## Cooperative dipole enhancement in an infinite hydrogen-bonded chain

### Premises and conventions

A hydrogen-bonded chain is represented by a row of polarisable point dipoles, defined by four premises.

1. $N$ identical molecules are fixed on the $z$ axis at $z_i=ia$, with $i=1,\dots,N$. They are at rest, and the space around them is vacuum.
2. Each molecule carries a permanent point dipole $\mu_0>0$ directed along $+z$, so that the arrangement is head to tail.
3. Each molecule responds linearly to the axial field $E_i$ that the other molecules produce at its position. The induced dipole lies along the axis, and the response is described by a polarisability volume $\alpha>0$.
4. The energy consists of the electrostatic interaction of the dipoles and the work needed to polarise the molecules. It is measured from the state in which the molecules are infinitely far apart and each has the dipole $\mu_0$.

We use SI units and write $\kappa=1/(4\pi\varepsilon_0)$; setting $\kappa=1$ gives the formulas in Gaussian units. The symbol $\mu_0$ denotes the permanent dipole throughout. The SI polarisability is $\alpha/\kappa$, so premise 3 states that the total dipole of molecule $i$ is

$$
\mu_i=\mu_0+\frac{\alpha}{\kappa}E_i . \tag{1}
$$

The Riemann zeta function is $\zeta(p)=\sum_{n=1}^{\infty}n^{-p}$ for $p>1$, with $\zeta(3)$ = 1.2021. Two dimensionless couplings and one energy will be used:

$$
x=\frac{\alpha}{a^3},\qquad s=4\zeta(3)\,x,\qquad w=\frac{2\kappa\mu_0^2}{a^3}. \tag{2}
$$

### The field along the chain

A point dipole $\mu$ at the origin, directed along $z$, has the potential $\phi=\kappa\mu z/(\rho^2+z^2)^{3/2}$, where $\rho$ is the distance from the axis. On the axis its field is

$$
E_z=-\left.\frac{\partial\phi}{\partial z}\right|_{\rho=0}
=\kappa\mu\left(\frac{3z^2}{|z|^5}-\frac{1}{|z|^3}\right)=\frac{2\kappa\mu}{|z|^3}. \tag{3}
$$

The field is parallel to the dipole both in front of it and behind it, so neighbours on the two sides of a molecule reinforce each other. A second axial dipole $\mu'$ has the energy $-\mu'E_z=-2\kappa\mu\mu'/|z|^3$ in this field. Two rigid, unpolarised molecules at the distance $a$ therefore have the energy

$$
U_2^{(0)}=-\frac{2\kappa\mu_0^2}{a^3}=-w , \tag{4}
$$

which is the reference bond for the comparisons below.

By superposition, the field at molecule $i$ of the chain is

$$
E_i=\frac{\kappa}{a^3}\sum_{j=1}^{N}T_{ij}\,\mu_j ,\qquad
T_{ij}=\frac{2}{|i-j|^3}\quad(i\ne j),\qquad T_{ii}=0 . \tag{5}
$$

The matrix $T$ is symmetric and has no negative entries. In an infinite chain each molecule has two neighbours at every distance $na$, and each row of $T$ sums to

$$
2\sum_{n=1}^{\infty}\frac{2}{n^3}=4\zeta(3). \tag{6}
$$

This series converges absolutely, so its value is independent of the order in which the neighbours are counted.

In a finite chain, molecule $i$ lacks the neighbours with $n\ge i$ on one side and those with $n\ge N+1-i$ on the other. Its row sum is

$$
\sum_{j=1}^{N}T_{ij}=4\zeta(3)-r_i,\qquad
r_i=\sum_{n\ge i}\frac{2}{n^3}+\sum_{n\ge N+1-i}\frac{2}{n^3}>0 . \tag{7}
$$

When the deficits $r_i$ are added over all molecules, a given $n$ appears $\min(n,N)$ times in each of the two sums. Since $\min(n,N)\le n$,

$$
\sum_{i=1}^{N}r_i=4\sum_{n=1}^{\infty}\frac{\min(n,N)}{n^3}<4\zeta(2). \tag{8}
$$

The total deficit is thus bounded by a constant independent of the length of the chain.

### The energy function and its minimum

According to Eq. (1), holding an induced dipole $p$ requires the field $\kappa p/\alpha$. The work stored in a molecule when its induced dipole is raised reversibly from zero to $\mu_i-\mu_0$ is then

$$
\int_0^{\mu_i-\mu_0}\frac{\kappa p}{\alpha}\,dp=\frac{\kappa}{2\alpha}(\mu_i-\mu_0)^2 .
$$

Premise 4 gives the energy for any set of dipoles as

$$
U=-\frac{\kappa}{2a^3}\sum_{i,j}T_{ij}\,\mu_i\mu_j+\frac{\kappa}{2\alpha}\sum_i(\mu_i-\mu_0)^2 , \tag{9}
$$

where the factor $1/2$ in the first term compensates for counting each pair twice. Because $T$ is symmetric, $\partial U/\partial\mu_i=-E_i+\kappa(\mu_i-\mu_0)/\alpha$. The condition that $U$ be stationary is therefore the response law (1), which with Eq. (5) becomes

$$
\mu_i=\mu_0+x\sum_j T_{ij}\,\mu_j . \tag{10}
$$

The matrix of second derivatives of $U$ is $(\kappa/\alpha)(\mathbb 1-xT)$, with $\mathbb 1$ the unit matrix. For any real numbers $v_i$, the inequality $v_iv_j\le(v_i^2+v_j^2)/2$ and the row sums (7) give

$$
\sum_{i,j}T_{ij}v_iv_j\le\sum_i v_i^2\sum_jT_{ij}\le4\zeta(3)\sum_i v_i^2 ,
$$

and hence

$$
\sum_{i,j}(\mathbb 1-xT)_{ij}\,v_iv_j\ge(1-s)\sum_i v_i^2 . \tag{11}
$$

For $s<1$ the quadratic function $U$ is strictly convex at every $N$. Equation (10) then has a unique solution, and that solution is the minimum of the energy.

For $s>1$, choose $v_i=1$ for all $i$. By Eqs. (7) and (8), the left side of Eq. (11) is then less than $N(1-s)+4\zeta(2)x$, which is negative for sufficiently large $N$. The energy of such a chain decreases without bound as all dipoles grow together, and it has no minimum. We therefore add to the four premises the stability condition

$$
s<1,\qquad\text{that is,}\qquad a>a_c=\left[4\zeta(3)\,\alpha\right]^{1/3}. \tag{12}
$$

### The dipole in the infinite chain

All sites of the infinite chain are equivalent, so we seek a solution with $\mu_i=\mu$. Equations (5) and (6) give the field at each site,

$$
E=\frac{4\zeta(3)\,\kappa\mu}{a^3}, \tag{13}
$$

and Eq. (10) reduces to $\mu=\mu_0+s\mu$. Its solution is

$$
\boxed{\;\mu=\frac{\mu_0}{1-4\zeta(3)\,\alpha/a^3}\;} \tag{14}
$$

Under condition (12) this can be expanded as $\mu=\mu_0(1+s+s^2+\cdots)$. The term $s\mu_0$ is the dipole induced by the permanent dipoles of all the other molecules, the term $s^2\mu_0$ is the dipole induced by those first induced dipoles, and each further term is the response to the preceding one. All terms are positive, so every round of mutual polarisation increases the dipole.

To show that Eq. (14) is the limit of the finite chain, define the shortfall $\delta_i=\mu-\mu_i$, where the $\mu_i$ solve Eq. (10). Subtracting Eq. (10) from $\mu=\mu_0+4\zeta(3)x\mu$ and using Eq. (7) gives

$$
\delta_i=x\mu\,r_i+x\sum_jT_{ij}\,\delta_j . \tag{15}
$$

The matrix $xT$ has non-negative entries and row sums below $s<1$. The series $(\mathbb 1-xT)^{-1}=\sum_{m\ge0}(xT)^m$ therefore converges and has non-negative entries. Since every $r_i$ is positive, every $\delta_i$ is positive: each molecule of a finite chain has a dipole smaller than $\mu$.

Now sum Eq. (15) over $i$. The column sums of $T$ equal its row sums, so Eqs. (7) and (8) give $\sum_i\delta_i<4\zeta(2)x\mu+s\sum_i\delta_i$, or

$$
0<\sum_i\delta_i<\frac{4\zeta(2)\,x\mu}{1-s}. \tag{16}
$$

The upper bound is independent of $N$. The mean dipole of a finite chain therefore tends to $\mu$, with a difference bounded by a constant divided by $N$.

### The energy per molecule

By Eq. (5), the first term of Eq. (9) equals $-\tfrac12\sum_i\mu_iE_i$. At the minimum, Eq. (1) turns the second term into $\tfrac12\sum_i(\mu_i-\mu_0)E_i$. The parts containing $\mu_iE_i$ cancel, and the equilibrium energy of $N$ molecules is

$$
U_N=-\frac{\mu_0}{2}\sum_iE_i=-\frac{\kappa\mu_0}{2\alpha}\sum_i(\mu_i-\mu_0). \tag{17}
$$

Each molecule thus contributes half the energy of its permanent dipole in the full self-consistent field. Inserting the field (13) gives the energy per molecule of the infinite chain:

$$
\boxed{\;u=-\frac{2\zeta(3)\,\kappa\,\mu_0\,\mu}{a^3}=-\frac{\zeta(3)\,w}{1-s}\;} \tag{18}
$$

The product $\mu_0\mu$ arises from a partial cancellation between the two terms of Eq. (9). Per molecule, the interaction of the total dipoles and the work of polarisation are

$$
u_{\rm dd}=-\frac{2\zeta(3)\kappa\mu^2}{a^3}=-\frac{\zeta(3)\,w}{(1-s)^2},\qquad
u_{\rm pol}=\frac{\kappa(\mu-\mu_0)^2}{2\alpha}=\frac{s\,\zeta(3)\,w}{(1-s)^2}. \tag{19}
$$

The work of polarisation cancels the fraction $s$ of the dipole–dipole attraction. The remaining factor $1-s$ converts $\mu^2$ into $\mu_0\mu$, and $u_{\rm dd}+u_{\rm pol}$ reproduces Eq. (18).

For a finite chain, Eq. (17) gives $U_N-Nu=(\kappa\mu_0/2\alpha)\sum_i\delta_i$. The bound (16) then becomes

$$
0<U_N-Nu<\frac{\zeta(2)\,w}{(1-s)^2}. \tag{20}
$$

The two ends together raise the energy by a bounded amount, so $U_N/N\to u$. A chain of $N$ molecules has $N-1$ bonds between nearest neighbours, and $U_N/(N-1)$ has the same limit. Hence $u$ is also the energy per bond and can be compared directly with the energy of a dimer.

### Comparison with the dimer

Dividing Eq. (18) by Eq. (4) gives

$$
\frac{u}{U_2^{(0)}}=\zeta(3)\,\frac{\mu}{\mu_0}=\frac{\zeta(3)}{1-s}. \tag{21}
$$

The factor $\zeta(3)$ comes from the interactions beyond nearest neighbours and is present for rigid dipoles, whose chain energy is $u_{\rm rigid}=-\zeta(3)w$. The factor $1/(1-s)$ comes from polarisation.

Polarisation also acts in an isolated dimer. For $N=2$, symmetry makes the two dipoles equal to a common value $\mu_{\rm d}$, and Eq. (10) reads $\mu_{\rm d}=\mu_0+2x\mu_{\rm d}$. With Eq. (17),

$$
\mu_{\rm d}=\frac{\mu_0}{1-2x},\qquad
U_2=-\frac{2\kappa\mu_0\mu_{\rm d}}{a^3}=-\frac{w}{1-2x}. \tag{22}
$$

The feedback coefficient of the chain, $4\zeta(3)x$, exceeds that of the dimer, $2x$, by a factor 2 for the two sides of each molecule and a factor $\zeta(3)$ for the distant neighbours.

We define the cooperative energy as the part of $u$ that is missing from a sum over isolated, polarisable pairs. For a pair at the distance $na$, both $w$ and $x$ in Eq. (22) are divided by $n^3$, so the pair energy is $-w/(n^3-2x)$. The infinite chain contains one pair per molecule at each distance, and the pairwise sum is

$$
u_{\rm pair}=-w\sum_{n=1}^{\infty}\frac{1}{n^3-2x}
=-w\sum_{m=0}^{\infty}(2x)^m\,\zeta(3m+3). \tag{23}
$$

The second form follows by expanding each term as a geometric series, which converges because $2x<s<1$, and exchanging the two sums of positive terms. Expanding Eq. (18) in the same way and subtracting, we find that the terms with $m=0$ cancel:

$$
u_{\rm coop}=u-u_{\rm pair}
=-w\sum_{m=1}^{\infty}\left[4^m\zeta(3)^{m+1}-2^m\zeta(3m+3)\right]x^m . \tag{24}
$$

Every bracket is positive, since $1<\zeta(3m+3)<\zeta(3)$ for $m\ge1$. Throughout the range $0<s<1$, the chain is therefore bound more strongly than the sum of its isolated pairs.

The leading term of Eq. (24) is $-[4\zeta(3)^2-2\zeta(6)]\,xw$, in which the bracket equals 3.745. To first order in $\alpha$, a molecule in the field $E^{(0)}=4\zeta(3)\kappa\mu_0/a^3$ of the permanent dipoles gains the induction energy $-\alpha (E^{(0)})^2/2\kappa=-4\zeta(3)^2xw$. The squares of the fields of the individual neighbours contribute $-2\zeta(6)xw$ to this, and they are already contained in $u_{\rm pair}$. The remainder consists of cross products of the fields of two different neighbours acting on a third molecule. The leading cooperative term is thus a three-body energy, and it is attractive because all these fields point the same way.

### Numerical illustration: a model of single-file water in a (6,6) carbon nanotube

In this model the nanotube is assumed to act as a constraint that holds the water molecules on its axis, equally spaced and with their dipoles along the axis. The wall is assigned no charge and no polarisability, so that premises 1 to 4 apply. We assume a permanent dipole $\mu_0$ = 1.8 D (debye), a polarisability volume $\alpha$ = 1.5 Å³ and a spacing $a$ = 2.8 Å. All the results that follow are properties of the model with these assumed parameters.

Equation (2) gives $x$ = 0.0683, $s$ = 0.329 and $w$ = 184 meV. The critical spacing is $a_c$ = 1.93 Å, so the stability condition (12) is met. Equations (4), (14), (18), (22) and (23) then give the following values.

| System | Dipole per molecule (D) | Energy per bond (meV) | Ratio to the rigid dimer |
|---|---|---|---|
| Rigid dimer | 1.80 | −184 | 1 |
| Polarisable dimer | 2.08 | −213 | 1.16 |
| Infinite chain of rigid dipoles | 1.80 | −221 | 1.20 |
| Infinite chain, sum of polarisable pairs | not defined | −251 | 1.36 |
| Infinite chain, self-consistent | 2.68 | −330 | 1.79 |

The dipole is enhanced by 49% in the infinite chain, compared with 16% in the dimer. By Eq. (19), the chain energy is the sum of a dipole–dipole energy of −491 meV and a work of polarisation of 161 meV per molecule.

Solving the linear equations (10) for a file of 20 molecules gives 2.22 D at either end and 2.67 D at the two central sites. The energy of this file lies 572 meV above $20u$, within the bound of 672 meV set by Eq. (20).

In the infinite chain, each bond is stronger than the rigid dimer bond by 146 meV. Of this gain, 37.2 meV comes from the permanent dipoles beyond nearest neighbours, 29.6 meV from polarisation within pairs, and 78.8 meV from the cooperative term (24). The cooperative term exceeds the other two contributions together and supplies 24% of the binding energy per molecule of the model chain.

Compared with the sum of polarisable pairs and with the polarisable dimer, the self-consistent chain gains binding much faster as $s$ increases, as the figure shows for the energies per bond of Eqs. (18), (22) and (23) divided by the rigid dimer energy $-w$. Both chain curves start from the rigid-dipole value $\zeta(3)$, and the gap between them is the cooperative term (24), which amounts to 0.43$\,w$ at the value $s$ = 0.329 of the water model. The gap widens rapidly at stronger coupling, because the self-consistent energy diverges at the stability limit $s=1$ while the pairwise sum remains finite.

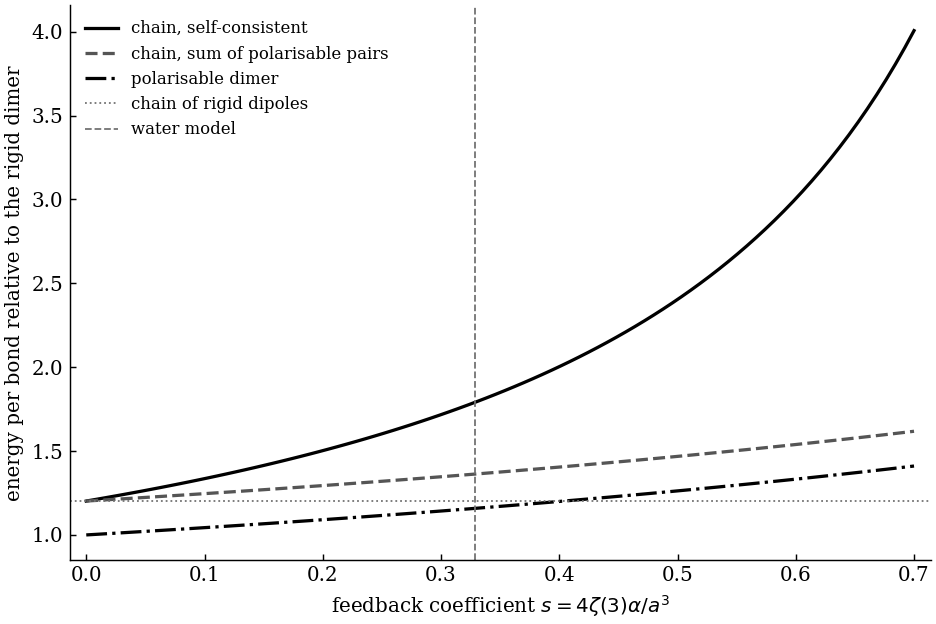

